\section{Hopping and coupling from the fourth-order cumulant}

Consider one electron in the two-site Holstein model at zero temperature, with $\hbar=1$, $J\ge0$ and $\omega,g>0$:
\begin{equation}
H=-J\bigl(|1\rangle\langle2|+|2\rangle\langle1|\bigr)+\sum_{i=1}^{2}\bigl[\omega b_i^\dagger b_i+g\,|i\rangle\langle i|\,(b_i+b_i^\dagger)\bigr].
\end{equation}
Let $G(t)$, $t>0$, be the retarded Green's function of the bonding orbital in the phonon vacuum, and $G_n$ its term of order $g^n$. Writing $G=G_0e^{C}$ and matching orders gives
\begin{equation}
C_2=G_2/G_0,\qquad C_4=G_4/G_0-\tfrac12C_2^2 .
\end{equation}
The ground state, with energy shift $E$ and weight $Z$, contributes $Ze^{-iEt}$ to $G/G_0$, so the non-oscillating part of $C$ is $\ln Z-iEt$, order by order.

\paragraph{Problem.}
The following results of a perturbative calculation are made up for the exercise and carry independent standard errors: $\omega=(50.0\pm0.2)$~meV, the second- and fourth-order shifts $E_2=(-10.8\pm0.1)$~meV and $E_4=(-0.052\pm0.002)$~meV, and the second-order term of $-\ln Z$, $S=0.187\pm0.002$. Find $J$ and $g$ with their errors.

\paragraph{The cumulants.}
The modes $b_\pm=(b_1\pm b_2)/\sqrt2$ both couple with strength $\lambda=g/\sqrt2$. The mode $b_+$ is an independent displaced oscillator and multiplies $G$ by $\exp[\lambda^2f_\omega(t)]$, where
\begin{equation}
f_x(t)=\frac{e^{-ixt}+ixt-1}{x^2};
\end{equation}
it therefore drops out of $C_4$. Each emission into $b_-$ switches the electron between the bonding and antibonding orbitals, split by the recoil energy $\Delta=2J$. States with zero, one and two such phonons have excitation energies $0$, $u=\omega+\Delta$ and $2\omega$, and are linked by matrix elements $\lambda$ and $\sqrt2\lambda$. Expanding the resolvent of this chain gives its factor in $G/G_0$ as $1+\lambda^2f_u+A_4+\dots$, with
\begin{equation}
A_4=\lambda^4\oint\frac{dz}{2\pi i}\,\frac{e^{-izt}}{z^2(z-u)^2}\left[\frac1z+\frac{2}{z-2\omega}\right],
\end{equation}
the contour enclosing all poles counterclockwise. The triple pole at $z=0$ produces $t^2$ growth.

Replacing $2\omega$ by $2u$ turns the chain into a displaced oscillator of frequency $u$, whose fourth-order term is $(\lambda^2f_u)^2/2$. Subtracting this term yields
\begin{equation}
C_4=-4\lambda^4\Delta\oint\frac{dz}{2\pi i}\,\frac{e^{-izt}}{z^2(z-u)^2(z-2\omega)(z-2u)} .
\end{equation}
For $\Delta\ne\omega$ no triple pole survives, and the $t^2$ growth is gone. The prefactor comes from $2\omega-2u=-2\Delta$: the recoil energies of two emissions do not add. For a dispersionless level, $\Delta=0$, $C_4$ vanishes identically.

The pole at $z=0$ gives the linear term $-iE_4t$. Together with $C_2=\lambda^2(f_\omega+f_u)$ this yields
\begin{equation}
E_2=-\lambda^2\left(\frac1\omega+\frac1u\right),\quad
S=\lambda^2\left(\frac1{\omega^2}+\frac1{u^2}\right),\quad
E_4=-\frac{\lambda^4\Delta}{\omega u^3}.
\end{equation}

\paragraph{Inversion.}
With $r=\Delta/\omega$, the coupling cancels from
\begin{equation}
\rho=-\frac{\omega E_4}{E_2^2}=\frac{r}{(1+r)(2+r)^2},\qquad
\kappa=\frac{d\ln\rho}{d\ln r}=\frac{2-r-2r^2}{(1+r)(2+r)} .
\end{equation}
Thus $\rho$ vanishes at $r=0$ and as $r\to\infty$, and has a single maximum, $0.0567$, at $r_*=(\sqrt{17}-1)/4$. The data give $\rho=0.0223$, hence two roots. Each fixes
\begin{equation}
J=\frac{r\omega}{2},\qquad g^2=2|E_2|\omega\,\frac{1+r}{2+r},
\end{equation}
and predicts
\begin{equation}
S=\frac{|E_2|}{\omega}\,s(r),\qquad s(r)=\frac{1+(1+r)^2}{(1+r)(2+r)} .
\end{equation}

The single maximum at $r_*=0.781$ separates a branch of $\rho(r)$ that rises as $r/4$ from one that falls as $1/r^2$, shown here on logarithmic axes; the curve is the same for every $g$. The horizontal line, $\rho=0.0223$ from the data, cuts it once on each branch, at $r=0.110$ and $r=3.99$. The two shifts and $\omega$ thus leave both roots open, and $S$ must decide between them.

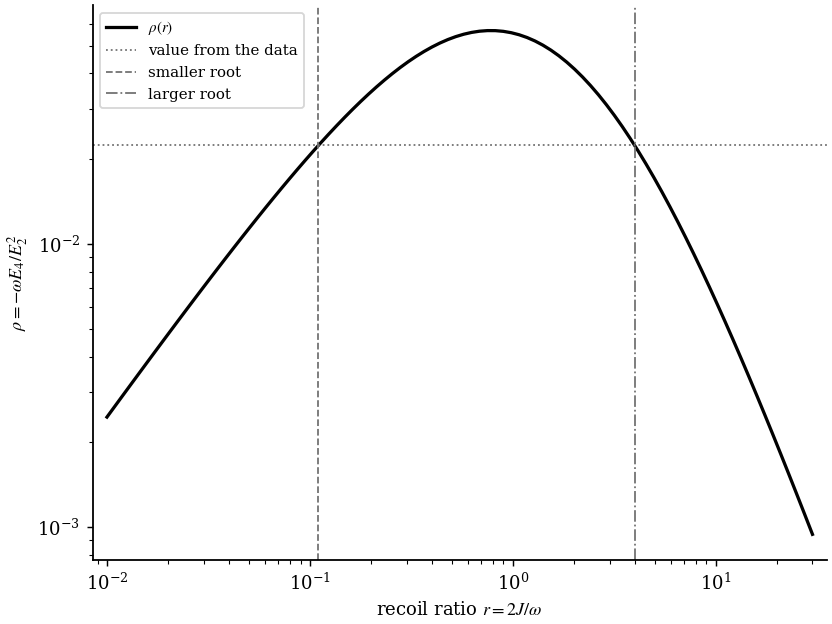

\paragraph{Errors.}
To first order in $\epsilon_\omega=\delta\omega/\omega$ and $\epsilon_n=\delta E_n/E_n$, logarithmic differentiation gives
\begin{equation}
\begin{aligned}
\frac{\delta r}{r}&=\frac{\epsilon_\omega-2\epsilon_2+\epsilon_4}{\kappa},&
\frac{2\,\delta g}{g}&=\epsilon_\omega+\epsilon_2+\frac{\delta r}{(1+r)(2+r)},\\
\frac{\delta J}{J}&=\epsilon_\omega+\frac{\delta r}{r},&
\frac{\delta S}{S}&=\epsilon_2-\epsilon_\omega+\frac{s'(r)}{s(r)}\,\delta r .
\end{aligned}
\end{equation}
The amplification $1/|\kappa|$ diverges at $r_*$, where the roots merge. Substituting $\delta r$, collecting the coefficient of each independent $\epsilon$ and adding in quadrature gives:
\begin{center}
\begin{tabular}{ccccc}
$r$ & $\kappa$ & $J$ (meV) & $g$ (meV) & predicted $S$\\
\hline
$0.110$ & $0.796$ & $2.75\pm0.15$ & $23.8\pm0.1$ & $0.206\pm0.002$\\
$3.99$ & $-1.13$ & $99.7\pm3.8$ & $30.0\pm0.2$ & $0.187\pm0.002$
\end{tabular}
\end{center}
The smaller root misses the given $S$ by $6.2$ combined standard errors; the larger agrees within one. Hence $J=(99.7\pm3.8)$~meV and $g=(30.0\pm0.2)$~meV. The error of the recoil term $E_4$ supplies 81\% of the variance of $J$.